# Mean free path, thermal velocity and diffusion coefficient from transmitted fraction and residence time

**The data.** A model silicon-on-insulator film at 77 K has no electric field along the channel direction $x$. Electrons enter at $x=0$, and both ends absorb every electron that reaches them. A trajectory calculation reports the fraction $T$ that leaves at $x=L$ and the mean residence time $\tau$ of all injected electrons, including those that return to $x=0$. The readings below are made up for this exercise and rounded; the errors are independent standard errors, and the lengths are taken as known.

| Channel | $L$ (nm) | $T$ | $\tau$ (ps) |
|---|---|---|---|
| a | 40 | 0.664 ± 0.005 | 0.75 ± 0.01 |
| b | 120 | 0.403 ± 0.005 | 2.24 ± 0.02 |

Wanted are the backscattering length $\lambda$, the thermal velocity $v_T$, the diffusion coefficient $D$ and the effective mass $m$ along $x$. The lines in bold state the argument; the comments below them supply its steps.

**1. "The directed fluxes obey two coupled equations."**

Let $F^+$ and $F^-$ be the magnitudes of the rightward and leftward fluxes, in electrons per time and film width. An electron in either flux is turned back with probability $dx/\lambda$ in a path element $dx$ along the channel. Hence

$$\frac{dF^+}{dx}=-\frac{F^+}{\lambda}+\frac{F^-}{\lambda},\qquad \frac{dF^-}{dx}=-\frac{F^+}{\lambda}+\frac{F^-}{\lambda}.$$

*Why the second line has the same right-hand side:* the leftward flux loses electrons as it advances towards smaller $x$, so its loss term appears with a plus sign in $dF^-/dx$.

*Why one $\lambda$ serves both directions:* in equilibrium without a field, $F^+=F^-$, and both are independent of $x$ in a uniform film. The gain and loss terms then cancel if the two backscattering probabilities are equal, and not otherwise. The nondegenerate premise keeps these probabilities independent of the occupation of the final states.

**2. "The transmission follows."**

Subtracting the equations shows that the net flux $F=F^+-F^-$ is constant. The first equation becomes $dF^+/dx=-F/\lambda$, so with injected flux $F_0=F^+(0)$,

$$F^+(x)=F_0-\frac{Fx}{\lambda}.$$

Nothing enters from the right, so $F^-(L)=0$ and $F^+(L)=F$. Therefore $F(1+L/\lambda)=F_0$, and

$$T=\frac{F}{F_0}=\frac{\lambda}{\lambda+L},\qquad \lambda=\frac{LT}{1-T}.$$

**3. "The density gives Fick's law."**

Let each directed population keep the velocity distribution of half a Maxwellian. Its mean speed along $x$, averaged over density, is

$$v_T=\frac{\int_0^\infty v\,e^{-mv^2/2k_BT_{\rm f}}\,dv}{\int_0^\infty e^{-mv^2/2k_BT_{\rm f}}\,dv}=\sqrt{\frac{2k_BT_{\rm f}}{\pi m}},$$

where $T_{\rm f}$ is the film temperature and the band is parabolic with a single mass $m$ along $x$. Both populations contribute to the sheet density:

$$n=\frac{F^++F^-}{v_T}=\frac{1}{v_T}\left(2F_0-F-\frac{2Fx}{\lambda}\right).$$

Differentiation gives $dn/dx=-2F/(\lambda v_T)$, or

$$F=-D\frac{dn}{dx},\qquad D=\frac{v_T\lambda}{2}.$$

No long-channel limit was taken: under these premises Fick's law holds at every $L$, with the densities that the flux equations give at the two ends.

*Where a factor of 2 can be lost:* for $L\gg\lambda$, $F\to F_0\lambda/L$, and nearly all injected electrons return. The density at the entrance thus tends to $2F_0/v_T$. Counting the injected electrons alone would give $F_0/v_T$ and a diffusion coefficient twice too large.

**4. "The residence time gives the velocity."**

In steady state the number of electrons stored per film width is the injection rate times the mean stay, $F_0\tau$. Integrating the density gives the same number:

$$F_0\tau=\int_0^L n\,dx=\frac{L}{v_T}\left[2F_0-F\left(1+\frac{L}{\lambda}\right)\right]=\frac{F_0L}{v_T}.$$

Thus $v_T=L/\tau$, and $\lambda$ has dropped out. Backscattering lengthens the stay of some electrons and shortens that of others, with no change in the mean over all of them.

*Which flux to divide by:* dividing the stored number by the transmitted flux $F$ gives a different time,

$$\frac{\tau}{T}=\frac{L}{v_T}+\frac{L^2}{2D}.$$

The readings $\tau$ count all injected electrons, so $L/\tau$ is the ratio to use.

**5. "Each channel yields its own estimate."**

To first order in the errors, differentiation of the two inversion formulas gives

$$\sigma_\lambda=\frac{L\,\sigma_T}{(1-T)^2},\qquad \frac{\sigma_\lambda}{\lambda}=\frac{\sigma_T}{T(1-T)},\qquad \frac{\sigma_v}{v_T}=\frac{\sigma_\tau}{\tau}.$$

| Channel | $\lambda$ (nm) | $v_T$ (nm/ps) |
|---|---|---|
| a | 79.0 ± 1.8 | 53.3 ± 0.7 |
| b | 81.0 ± 1.7 | 53.6 ± 0.5 |

For both quantities, the two estimates differ by less than the standard error of their difference, $\sqrt{\sigma_a^2+\sigma_b^2}$. The data therefore give no sign that $\lambda$ or $v_T$ changes with length.

*Which length measures $\lambda$ best:* at fixed $\sigma_T$ the relative error is least where $T(1-T)$ is greatest, at $T=1/2$. That means $L=\lambda$. A much shorter channel has $1-T$ near zero, a much longer one has $T$ near zero, and either magnifies the error.

Step 5 is illustrated by the relative error $\sigma_\lambda/\lambda$ plotted against $L/\lambda$, with $\sigma_T$ fixed at 0.005. The curve has its minimum of 2.0% at $L=\lambda$ and rises steeply towards much shorter and much longer channels. Channels a and b lie on either side of the minimum, where the error is only slightly larger.

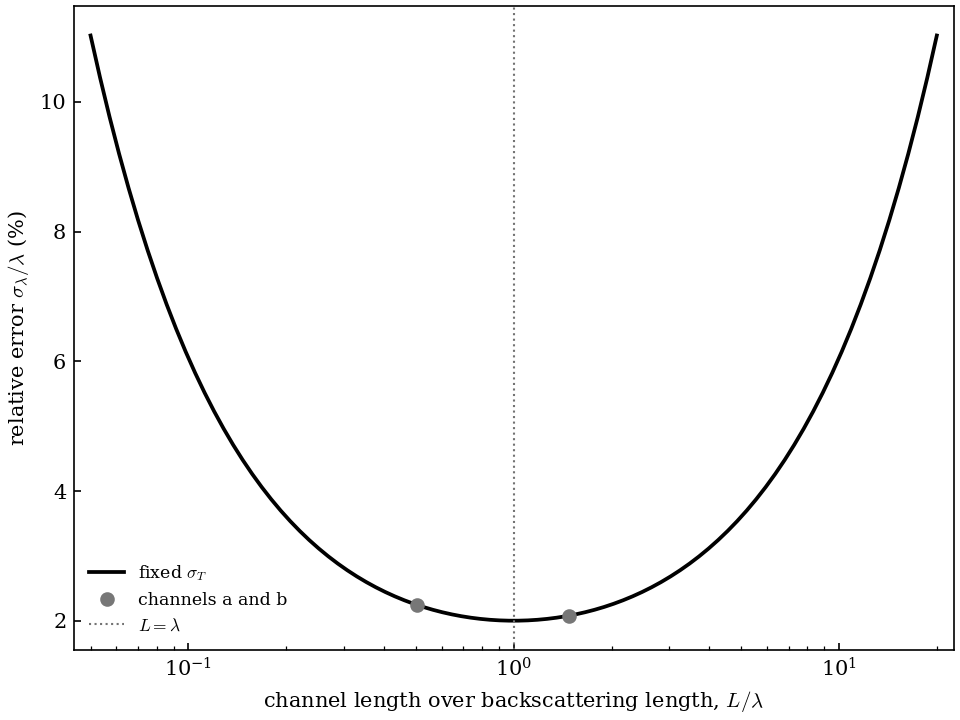

**6. "The estimates are combined."**

For two independent estimates $y_a,y_b$ of one quantity, minimising $\sum_i(y-y_i)^2/\sigma_i^2$ gives

$$\bar y=\frac{y_a/\sigma_a^2+y_b/\sigma_b^2}{1/\sigma_a^2+1/\sigma_b^2},\qquad \sigma_{\bar y}=\left(\frac1{\sigma_a^2}+\frac1{\sigma_b^2}\right)^{-1/2}.$$

The second formula follows by adding the variances of the two terms of $\bar y$, with the weights held fixed. The results are

$$\lambda=80.1\pm 1.2\ \text{nm},\qquad v_T=53.5\pm 0.4\ \text{nm/ps}.$$

Put back into $T=\lambda/(\lambda+L)$ and $\tau=L/v_T$, these two values reproduce each of the four readings within its standard error.

**7. "The remaining parameters follow."**

The combined $\lambda$ comes from the transmitted fractions and the combined $v_T$ from the residence times, so their errors are independent. For the product $D=v_T\lambda/2$,

$$\frac{\sigma_D}{D}=\sqrt{\left(\frac{\sigma_\lambda}{\lambda}\right)^2+\left(\frac{\sigma_v}{v_T}\right)^2}.$$

This gives $D=21.4\pm 0.4$ cm²/s. The relative error of $\lambda$ is the larger of the two contributions, so better transmitted fractions would improve $D$ more than an equal fractional improvement of the residence times.

Solving the expression for $v_T$ for the mass gives

$$m=\frac{2k_BT_{\rm f}}{\pi v_T^2},\qquad \frac{\sigma_m}{m}=\frac{2\sigma_v}{v_T},$$

with the temperature taken as known. In units of the free-electron mass, $m=0.260\pm 0.004$. This mass belongs to the model film behind the made-up readings.

*What a common length error would do:* if all lengths were too large by a small fraction $\varepsilon$, every estimate of $\lambda$ and $v_T$, and its standard error, would be too large by the same fraction. The weighted means would shift alike. To first order, $D$ would then be too large by $2\varepsilon$ and $m$ too small by $2\varepsilon$. Averaging over the two channels does not reduce this error, because both carry it with the same sign.